Ohmic ceiling on nickel attack through a gold pore

Beside the model.
A cylindrical pore 1000 nm in diameter (radius a) runs through gold of thickness h = 100 nm to nickel. Dilute chloride of assumed uniform conductivity σ = 0.1 S/m fills the pore and the half-space above it. The pore wall and the gold face around the mouth pass no current. The cathodic reaction runs on remote gold, in metallic contact with the nickel. The nickel hosts dissolution and no cathodic reaction, so its mean dissolution current density is i = I/(πa²), with I the pore current, positive out of the nickel. Assumed open-circuit potentials in this chloride, against one reference, are E_Au = 0.20 V and E_Ni = −0.10 V.

WRONG ATTEMPT.
In another electrolyte, gold stands an assumed 0.15 V above nickel at open circuit. Take U = 0.15 V. The pore has resistance h/(πa²σ) and the mouth 1/(4aσ), so

i ≤ σU/(h + πa/4) = 3.04 A/cm². (Wrong answer.)

Beside that answer: the symptom.
The formula spends all of U in the solution, which leaves both metals at open circuit. With gold at 0.20 V, nickel would stand at 0.0500 V. Its open-circuit potential in this chloride is −0.10 V. The tally misses by 0.150 V.

Beside the faulty line, "Take U = 0.15 V".
Open-circuit potentials depend on the solution at the metal. Both must refer to the chloride in the pore.

MENDED DERIVATION

Beside U.
Let each interface pass a current that rises with its potential. Nickel is then at or above E_Ni, and the remote gold at or below E_Au. The metals are joined, so the solution at the nickel lies above the remote solution by at most

U = E_Au − E_Ni = 0.300 V.

Beside 1/(4aσ).
A point source I′ on an insulating plane gives the potential I′/(2πσr) at distance r. Spread I over the mouth with density j = I/(2πa√(a² − r²)), r now being the distance from the axis. Through any point of the disc draw a chord of half-length c. At distance x from its midpoint, a² − r² = c² − x², and ∫dx/√(c² − x²) = π along the chord. In polar coordinates about the point, the area element cancels the 1/distance. Turning the chord through half a turn gives

φ = [1/(2πσ)] · [I/(2πa)] · π · π = I/(4aσ).

This is the same at every point, so the disc is an equipotential with resistance 1/(4aσ).

Beside "≤" in i ≤ σU/(h + πa/4).
The power entering the solution at the nickel is at most UI. Each pore cross-section carries I, so by the Cauchy–Schwarz inequality the pore dissipates at least I²h/(πa²σ). By Thomson's theorem, the half-space dissipates at least the equipotential-disc value I²/(4aσ). Hence

UI ≥ I²[h/(πa²σ) + 1/(4aσ)],

i ≤ σU/(h + πa/4) = 6.09 A/cm².

Beside the size of the error.
The wrong ceiling is too low by 3.04 A/cm², or 50 percent. The geometry and σ cancel from the ratio of the two ceilings, which is the ratio of the two voltages.

Beside "too low".
Take a trial flow that is uniform through pore and mouth. Its mean mouth potential is 8I/(3π²aσ), and by Thomson's theorem its resistance is no smaller than the true one. In the limit of unpolarised interfaces the pore therefore passes at least σU/(h + 8a/(3π)) = 5.72 A/cm², which breaks the wrong ceiling and respects the mended one.

The trial-flow lower bound for unpolarised interfaces is compared with the two ceilings as the gold thickness h varies, with the pore diameter held at 1000 nm, σ at 0.1 S/m, and U at 0.300 V for the bound and the mended ceiling but 0.15 V for the wrong one. At every thickness shown the bound lies above the wrong ceiling and just below the mended one, and it draws closer to the mended ceiling as the gold thickens.

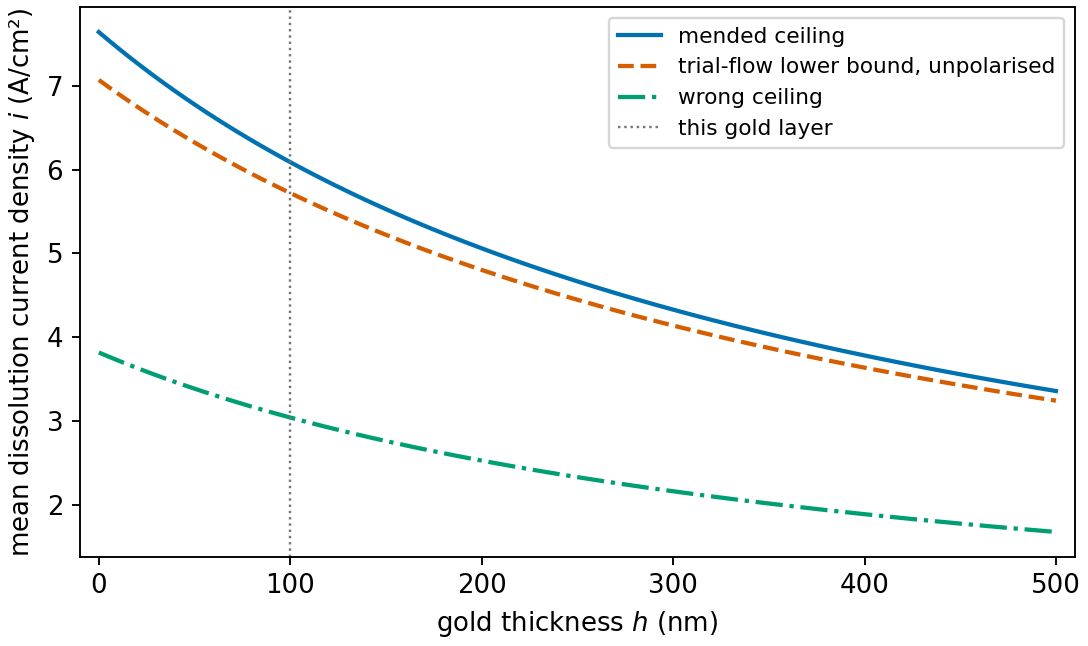

